# Reading a coupling ratio from touching parabolas

An electric field applied to an insulating crystal has a smooth, macroscopic part and, because the electrons respond unevenly within each cell, a microscopic part. Take a model with one electronic transition and one microscopic field component, treated in the static random-phase approximation. With field amplitudes $x_0$ (macroscopic) and $x_1$ (microscopic), its dielectric response is contained in

$$Q=x_0^2+x_1^2+s\,(u_0x_0+u_1x_1)^2 .$$

Here $s$ is the strength of the transition, and $u_0$ and $u_1$, both positive, say how strongly each field drives it. Fix $x_0=1$ and call the remaining variable $y$, so that $Q$ becomes $F(y)$. The microscopic field settles where $F$ is lowest, and that lowest value is the macroscopic permittivity.

Suppose that $u_0$ and $u_1$ are unknown, and only the curves are given.

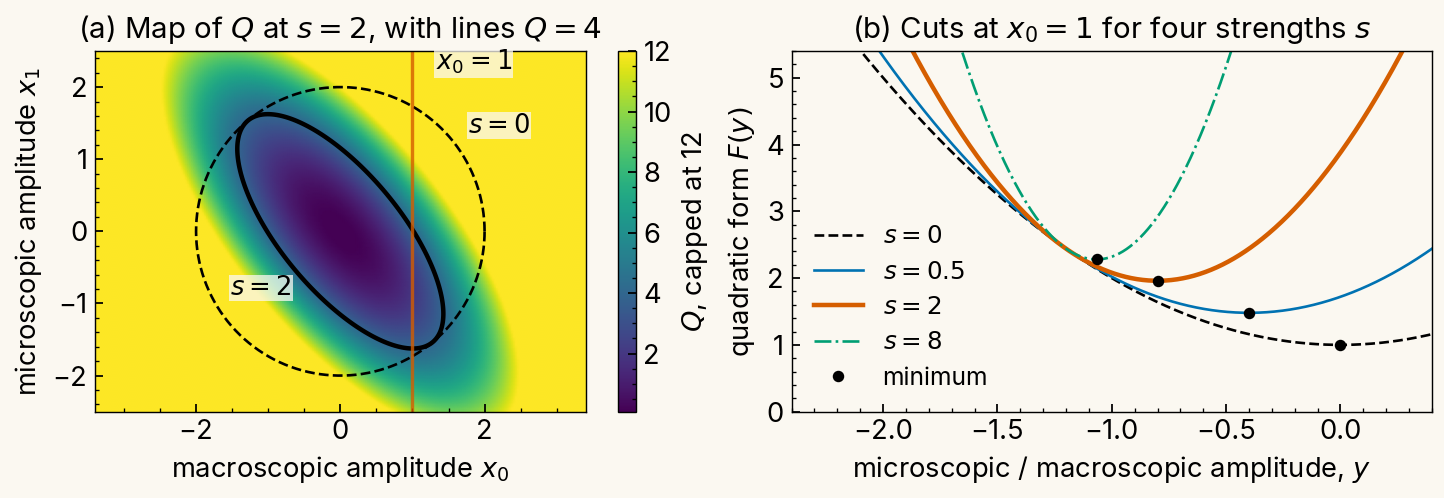

In panel (b), follow the four curves to the left of their minima. They come together and touch at a single point. There the bracket in $Q$ must vanish: the microscopic field cancels the macroscopic drive, the transition is left unexcited, and its strength no longer matters. The contact therefore lies at $y=-r$, where $r=u_0/u_1$ is the hidden ratio.

Touching curves separate slowly, so the eye places the contact only roughly. The black dots do better. Setting $F'(y)=0$ and eliminating $s$ gives

$$F_{\min}=1-r\,y_{\min},$$

a straight line with slope $-r$. Lay a ruler along the dots and divide rise by run between the outermost two: $r\approx1.2$. Extended to the left, the same line runs into the contact point.

Panel (a) holds the ratio too. The solid ellipse touches the dashed circle at two opposite points, and at each of them $x_1/x_0=-r$.

The individual couplings follow from how far a minimum has travelled. On its way from $y=0$ to the contact, it has covered the fraction

$$\frac{s u_1^2}{1+s u_1^2}.$$

For the orange curve this is two thirds, so $su_1^2=2$. With $s=2$, this gives $u_1\approx1$ and hence $u_0\approx1.2$. These values can be tested on a part of the curve not yet used: they predict $F(0)=1+2(1.2)^2\approx3.9$, which is where the orange curve should cross $y=0$.

That crossing is the permittivity the model would have if microscopic fields were ignored. It grows in proportion to $s$ above 1, without limit. The true permittivity, the height of the dot, can climb only as far as the contact point, at $1+r^2\approx2.4$. However strong the transition becomes, the ratio of its two couplings sets the ceiling.